# Dopant diffusivity under interstitial injection: the error of frozen vacancies

A dopant that moves with the help of both self-interstitials and vacancies has a diffusivity that depends on both defect concentrations. When an oxidising surface injects interstitials, the response of the vacancies must therefore be found as well. The attempt in Section 2 is **wrong**, because it holds the vacancy concentration at its equilibrium value while the interstitials are supersaturated.

## 1. Model and conventions

Let $C_I$ and $C_V$ be the concentrations of self-interstitials and vacancies, and let a star mark a value in thermal equilibrium at the temperature of the anneal. The saturation ratios and the interstitial excess are

$$
S_I=\frac{C_I}{C_I^*}\equiv S,\qquad S_V=\frac{C_V}{C_V^*},\qquad s=S-1 .
$$

The results rest on five premises.

- **P1.** Dopant and defects are dilute, and the crystal is isothermal and electrically intrinsic. No built-in field acts, and the charge states of each defect stand in fixed ratios, so that one concentration describes each species.
- **P2.** A dopant atom A moves while it is paired with an interstitial or a vacancy and is immobile otherwise. The pairs are in local equilibrium with their constituents. They hold so small a fraction of the dopant and of the defects that they are left out of the totals.
- **P3.** The crystal is in equilibrium before the time $t=0$. From then on the oxidation holds $S$ at a constant value above 1, uniform over the region that the dopant occupies. Interstitials lost in this region are replaced from the oxide interface.
- **P4.** The vacancy concentration is uniform over the same region. Vacancies are created and destroyed there by the generation and recombination of interstitial–vacancy pairs, $I+V\rightleftharpoons 0$, where $0$ denotes the perfect lattice. They have no other source or sink.
- **P5.** This reaction relaxes in a time much shorter than the duration $t_a$ of the anneal.

### The two channels

By P2 the pair concentrations obey the law of mass action,

$$
C_{AI}=K_I C_A C_I,\qquad C_{AV}=K_V C_A C_V ,
$$

where $C_A$ is the dopant concentration and $K_I$, $K_V$ are equilibrium constants. Let $d_I$ and $d_V$ be the diffusivities of the pairs and $x$ the depth coordinate. Because the defect concentrations are uniform, they come out of the derivatives in Fick's law, and the dopant flux is

$$
J=-d_I\frac{\partial C_{AI}}{\partial x}-d_V\frac{\partial C_{AV}}{\partial x}
=-\left(d_IK_IC_I+d_VK_VC_V\right)\frac{\partial C_A}{\partial x}. \tag{1}
$$

The bracket is the dopant diffusivity $D$. Its equilibrium value $D^*$ and the interstitial fraction $f$ are defined by

$$
D^*=d_IK_IC_I^*+d_VK_VC_V^*,\qquad f=\frac{d_IK_IC_I^*}{D^*}. \tag{2}
$$

Thus $f$ is the share of the dopant flux carried by interstitial pairs in equilibrium, and $0\le f\le 1$. Dividing $D$ by $D^*$ gives

$$
\frac{D}{D^*}=f\,S_I+(1-f)\,S_V . \tag{3}
$$

Diffusion is called enhanced when this ratio exceeds 1 and retarded when it is below 1.

### The marker layer

Take the dopant to form a buried Gaussian layer of variance $\sigma^2$, deep enough for the crystal to be treated as unbounded, and measure $x$ from its centre. The profile $C_A\propto\sigma^{-1}\exp(-x^2/2\sigma^2)$ satisfies $\partial C_A/\partial(\sigma^2)=\tfrac12\,\partial^2C_A/\partial x^2$. It therefore solves the diffusion equation if $d\sigma^2/dt=2D$. Starting from a width $\sigma_0$, the layer reaches

$$
\sigma^2=\sigma_0^2+2\bar D\,t_a , \tag{4}
$$

where $\bar D$ is the time average of $D$ over the anneal.

### The setting

The setting is boron in (100) silicon, oxidised in dry O₂ at 1000 °C for $t_a$ = 3600 s. It is represented by a model with the assumed parameters below. Orientation and ambient enter through these parameters, and the numerical results are those of the model, not measured properties of boron or silicon.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Interstitial fraction of the model boron | $f$ | 0.8 |
| Interstitial saturation ratio | $S$ | 4 |
| Equilibrium diffusivity | $D^*$ | 1.0 × 10⁻¹⁴ cm²/s |
| Initial width of the layer | $\sigma_0$ | 50 nm |
| Vacancy lifetime against recombination in equilibrium | $\tau$ | 10 s |

A second model dopant, with an assumed interstitial fraction of 0.1, serves as a comparison under the same oxidation. Without injection, Eq. (4) gives the boron layer a final width of 98.5 nm.

## 2. The wrong attempt

**The argument of this section is wrong, and so are its conclusions.**

*First line.* The diffusivity is the weighted sum of the two channels:

$$
\frac{D}{D^*}=f\,S_I+(1-f)\,S_V . \tag{W1}
$$

*Second line.* The oxidation injects interstitials and injects no vacancies. The interstitial concentration therefore rises, while the vacancy concentration stays where it was:

$$
S_I=S,\qquad S_V=1 . \tag{W2}
$$

*Third line.* Substitution gives the ratio, marked with a subscript w for wrong:

$$
\Phi_{\mathrm w}=fS+(1-f)=1+f\,s . \tag{W3}
$$

According to (W3), the model boron diffuses 3.40 times as fast as in equilibrium, and its layer broadens to 164 nm. The second dopant is also predicted to be enhanced, by a factor of 1.30. The attempt concludes that interstitial injection enhances the diffusion of every dopant with $f>0$ and leaves a dopant with $f=0$ unaffected.

## 3. The symptom

### No retardation for any dopant

Since $f\ge0$ and $s>0$, Eq. (W3) cannot fall below 1. In particular it says that a dopant carried entirely by vacancies does not respond to the oxidation. By Eq. (3) such a dopant has $D/D^*=S_V$, so it reports the vacancy concentration directly. By P4 the vacancies recombine with interstitials, and the interstitials have become $S$ times as numerous. A vacancy population that stays unchanged under a larger loss rate needs a larger supply, which can be checked against the vacancy balance.

### The vacancy balance fails

By mass action, recombination removes $kC_IC_V$ pairs per unit volume and time, where $k$ is a rate constant. Generation takes place in the perfect lattice, so in the dilute crystal of P1 its rate does not depend on the defect concentrations. The two rates are equal in equilibrium, which fixes the generation rate at $kC_I^*C_V^*$. Premise P4 then reads

$$
\frac{dC_V}{dt}=k\left(C_I^*C_V^*-C_IC_V\right).
$$

Division by $C_V^*$ gives

$$
\frac{dS_V}{dt}=\frac{1-S\,S_V}{\tau},\qquad \tau=\frac{1}{kC_I^*}, \tag{5}
$$

where $\tau$ is the equilibrium vacancy lifetime listed among the parameters.

Now insert the state assumed in the attempt. A constant $S_V=1$ makes the left side of Eq. (5) zero, while the right side is $-s/\tau$. The two sides disagree for every $s\ne0$. To stay at $S_V=1$ throughout the anneal, the region would need an additional supply of

$$
N=\frac{s\,t_a}{\tau} \tag{6}
$$

times its whole equilibrium vacancy population. In the model $N$ = 1080, and P4 provides no such supply.

### A fast reaction is left out of equilibrium

The same contradiction appears in the chemical potentials. For dilute defects, measured from their equilibrium values, these are $\mu_I=k_BT\ln S_I$ and $\mu_V=k_BT\ln S_V$, with $k_B$ the Boltzmann constant and $T$ the absolute temperature. One recombination event lowers the Gibbs energy by

$$
\mu_I+\mu_V=k_BT\ln\left(S_IS_V\right). \tag{7}
$$

This sum vanishes when the reaction is in equilibrium. The attempt holds it at $k_BT\ln S$, which is 0.152 eV in the setting, for the entire anneal. By P5, however, the reaction relaxes long before the anneal ends.

## 4. The faulty line

Line (W1) is Eq. (3), which holds for any uniform pair of defect concentrations. Line (W3) follows from the two lines before it by correct algebra. The fault lies in the second half of **line (W2), the statement $S_V=1$**.

That the surface injects no vacancies is a statement about a source term. Line (W2) turns it into a statement about a concentration. The concentration is set by the balance of generation and loss, and the loss term in Eq. (5) contains $S$. The injection thus acts on the vacancies through recombination, although none are injected.

The hidden assumption can be identified by relaxing P4 for a moment. Add a vacancy reservoir that pulls $S_V$ towards 1 with a time constant $\tau_r$:

$$
\frac{dS_V}{dt}=\frac{1-S\,S_V}{\tau}+\frac{1-S_V}{\tau_r}.
$$

With $\rho=\tau_r/\tau$, the steady state is

$$
S_V=\frac{1+\rho}{1+\rho S}. \tag{8}
$$

At fixed $S$ this tends to 1 as $\rho\to0$. Line (W2) therefore describes a crystal in which a reservoir replaces vacancies much faster than recombination removes them. Premise P4, which admits no reservoir, is the opposite limit $\rho\to\infty$.

## 5. The mended derivation

### The response of the vacancies

The second line must be replaced by the solution of Eq. (5). For constant $S$ the equation is linear in $S_V$, with the fixed point $1/S$ and the decay rate $S/\tau$. The solution that starts from $S_V(0)=1$ is

$$
S_V(t)=\frac1S+\left(1-\frac1S\right)e^{-St/\tau}. \tag{9}
$$

The value used in (W2) is the initial value of this function. It decays with the time constant $\tau/S$, which is 2.50 s in the model.

Equation (4) calls for the average over the anneal. Integration of Eq. (9) gives

$$
\bar S_V=\frac1S+\left(1-\frac1S\right)\theta,\qquad
\theta=\frac{\tau}{S\,t_a}\left(1-e^{-St_a/\tau}\right). \tag{10}
$$

The weight $\theta$ of the initial transient is less than $\tau/(St_a)$. Premise P5 is the condition $\tau/S\ll t_a$, and in this limit $\theta\to0$. What remains is

$$
S_IS_V=1 . \tag{11}
$$

This is local equilibrium between interstitials and vacancies. It makes the right side of Eq. (5) vanish, and with it the sum of chemical potentials in Eq. (7), so both contradictions are removed. Neither defect is at its own equilibrium concentration, but the excess of one is matched by a deficit of the other such that the product $C_IC_V$ keeps its equilibrium value.

### The diffusivity

Inserting Eq. (11) into Eq. (3) gives the dual-mechanism diffusivity under premises P1 to P5:

$$
\boxed{\;\Phi\equiv\frac{D}{D^*}=f\,S+\frac{1-f}{S}\;} \tag{12}
$$

To display the behaviour at small excess, use the identity $1/(1+s)=1-s+s^2/(1+s)$. Then

$$
\Phi=1+(2f-1)\,s+(1-f)\,\frac{s^2}{1+s}, \tag{13}
$$

and to first order in $s$

$$
\Phi\simeq1+(2f-1)\,s . \tag{14}
$$

The interstitial channel gains $fs$, and the vacancy channel loses $(1-f)s$. The sign of $f-\tfrac12$ decides which change is larger: a small interstitial excess enhances diffusion for $f>\tfrac12$ and retards it for $f<\tfrac12$. The attempt kept the gain and dropped the loss. Its initial slope is $f$ in place of $2f-1$, so for $f<1$ the error is already of first order in $s$.

### Finite supersaturation

The departure of Eq. (12) from 1 factorises:

$$
\Phi-1=\frac{(S-1)\left[fS-(1-f)\right]}{S}. \tag{15}
$$

For $S>1$ its sign is that of the square bracket, which leaves three cases.

- For $f\ge\tfrac12$ the bracket is positive, and diffusion is enhanced at every $S>1$.
- For $f=0$ the ratio is $1/S$, and diffusion is retarded at every $S>1$.
- For $0<f<\tfrac12$ diffusion is retarded in the interval $1<S<S_c$ and enhanced above it, where $S_c=(1-f)/f$.

In the last case the derivative $d\Phi/dS=f-(1-f)/S^2$ vanishes inside the interval. The second derivative is positive, so the retardation is strongest at

$$
S_{\min}=\sqrt{\frac{1-f}{f}},\qquad \Phi_{\min}=2\sqrt{f(1-f)} . \tag{16}
$$

For the second model dopant, $\Phi_{\min}$ = 0.60 at $S_{\min}$ = 3.0, and retardation gives way to enhancement at $S_c$ = 9.0.

### Exchange of the two defects

Equations (3) and (11) keep their form when interstitials and vacancies are interchanged and $f$ is replaced by $1-f$. The result must share this symmetry, and Eq. (12) does:

$$
\Phi(f,S)=\Phi(1-f,\,1/S). \tag{17}
$$

At $f=\tfrac12$ the ratio is therefore even in $\ln S$. It equals $\cosh(\ln S)$ and has zero slope at $S=1$, whereas (W3) has the slope $\tfrac12$ there.

The symmetry also covers a surface reaction that injects vacancies, taken here as a model of nitridation. Interchange the two defects in P3 and P4, and let the surface hold $S_V=1+v$. Then $S=1/(1+v)$, and to first order $\Phi\simeq1-(2f-1)v$. A dopant with $f>\tfrac12$ is enhanced by a small interstitial excess and retarded by a small vacancy excess.

## 6. The size of the error

### The diffusivity

Subtracting Eq. (12) from (W3) gives the absolute error of the ratio,

$$
\Delta=\Phi_{\mathrm w}-\Phi=(1-f)\left(1-\frac1S\right). \tag{18}
$$

This is the part of the vacancy channel that recombination has removed. It is positive for $f<1$ and $S>1$, so the attempt overestimates the diffusivity, and it approaches $1-f$ at large $S$. The relative error of the diffusivity is

$$
\varepsilon=\frac{\Delta}{\Phi}=\frac{(1-f)(S-1)}{fS^2+1-f}. \tag{19}
$$

For the model boron the mended ratio is $\Phi$ = 3.25, against the wrong value 3.40. The absolute error is $\Delta$ = 0.15, and the diffusivity is overestimated by 4.6 %.

The error stays at a few per cent because the injection has shifted the flux towards the channel that the attempt treats correctly. The share of the interstitial channel is $fS/\Phi$, which has risen from 80 % in equilibrium to 98.5 %.

Keeping the transient of Eq. (10) would raise the mended ratio by $\theta\Delta$. With $\theta$ = 6.9 × 10⁻⁴, this correction is less than a thousandth of the error $\Delta$, so Eq. (12) serves as the reference for the comparison.

The first-order form (14) cannot take its place at this supersaturation. It gives 2.80, and the term it omits from Eq. (13) is 0.45, which is larger than $\Delta$.

### Dependence on the supersaturation

For $0<f<1$, the relative error (19) vanishes at $S=1$ and again as $S\to\infty$. Its derivative is zero where $fS^2-2fS-(1-f)=0$. The root above 1 and the corresponding maximum are

$$
S_{\mathrm{peak}}=1+\frac{1}{\sqrt f},\qquad
\varepsilon_{\max}=\frac{1-\sqrt f}{2\sqrt f}. \tag{20}
$$

For the model boron the maximum is 5.9 %, reached at $S$ = 2.12. This bound holds whatever value above 1 is assumed for $S$.

The enhancement $\Phi-1$, which isolates the effect of the oxidation, has a larger relative error. For $f>\tfrac12$, Eqs. (15) and (18) give

$$
\eta=\frac{\Delta}{\Phi-1}=\frac{1-f}{fS-(1-f)}. \tag{21}
$$

This error grows as the injection weakens and tends to $(1-f)/(2f-1)$ as $S\to1$. For the model boron the limit is 33 %. The table compares the two measures at several supersaturations.

| $S$ | Mended $\Phi$ | Wrong $\Phi_{\mathrm w}$ | $\varepsilon$ (%) | $\eta$ (%) |
|---|---|---|---|---|
| 1.2 | 1.13 | 1.16 | 3.0 | 26.3 |
| 2 | 1.70 | 1.80 | 5.9 | 14.3 |
| 4 | 3.25 | 3.40 | 4.6 | 6.7 |
| 10 | 8.02 | 8.20 | 2.2 | 2.6 |

### The width of the layer

With $\bar D=\Phi D^*$, Eq. (4) gives the boron layer a final width of 161 nm, against 164 nm in the attempt. The difference is 3.3 nm, or 2.1 %. This is less than half the relative error of the diffusivity, because the width is a square root and its initial part $\sigma_0$ is common to both calculations.

### The second dopant

For the second model dopant the chosen supersaturation lies between 1 and $S_c$. The mended ratio is 0.625, a retardation, whereas the attempt gave the enhancement 1.30. The wrong diffusivity is 2.08 times the correct one, and the predicted effect of the oxidation has the wrong sign.

Over what range of supersaturation does the attempt get the sign wrong? The figure shows the mended ratio (12) and the wrong ratio (W3) against $S$ on logarithmic axes, for the model boron ($f$ = 0.8) and the second dopant ($f$ = 0.1). The two boron curves both show enhancement and differ by at most 5.9 %, whereas for the second dopant the wrong curve lies above 1 and the mended curve below it throughout the interval from $S=1$ to $S_c$ = 9.0.

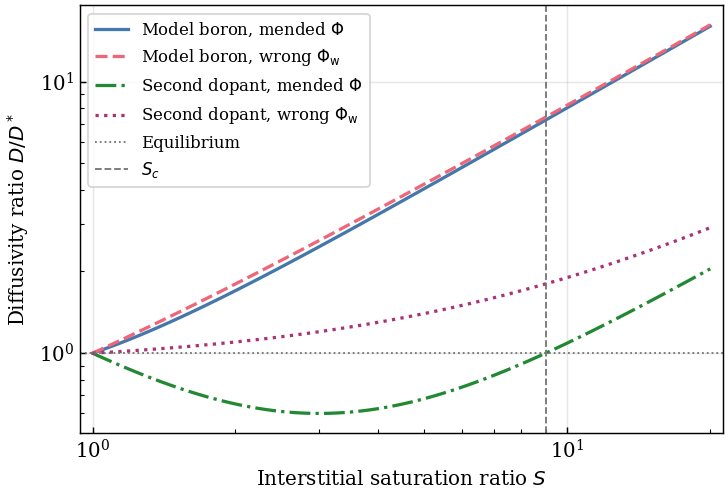

### The inferred interstitial fraction

The error also enters when $f$ is deduced from a diffusivity ratio at known $S$. Solving Eq. (12) for $f$ gives

$$
f=\frac{S\Phi-1}{S^2-1}. \tag{22}
$$

Solving (W3) instead, with the same ratio $\Phi$ as input, and using Eq. (15) gives

$$
f_{\mathrm w}=\frac{\Phi-1}{S-1}=f-\frac{1-f}{S}. \tag{23}
$$

The attempt thus underestimates the interstitial fraction by $(1-f)/S$. For the model boron it returns 0.75 in place of 0.8, a value that lies within the allowed range and so gives no warning. For the second dopant it returns -0.125 in place of 0.1. A negative fraction contradicts the definition in Eq. (2), so no admissible choice of $f$ lets the attempt reproduce the retarded diffusion of that dopant.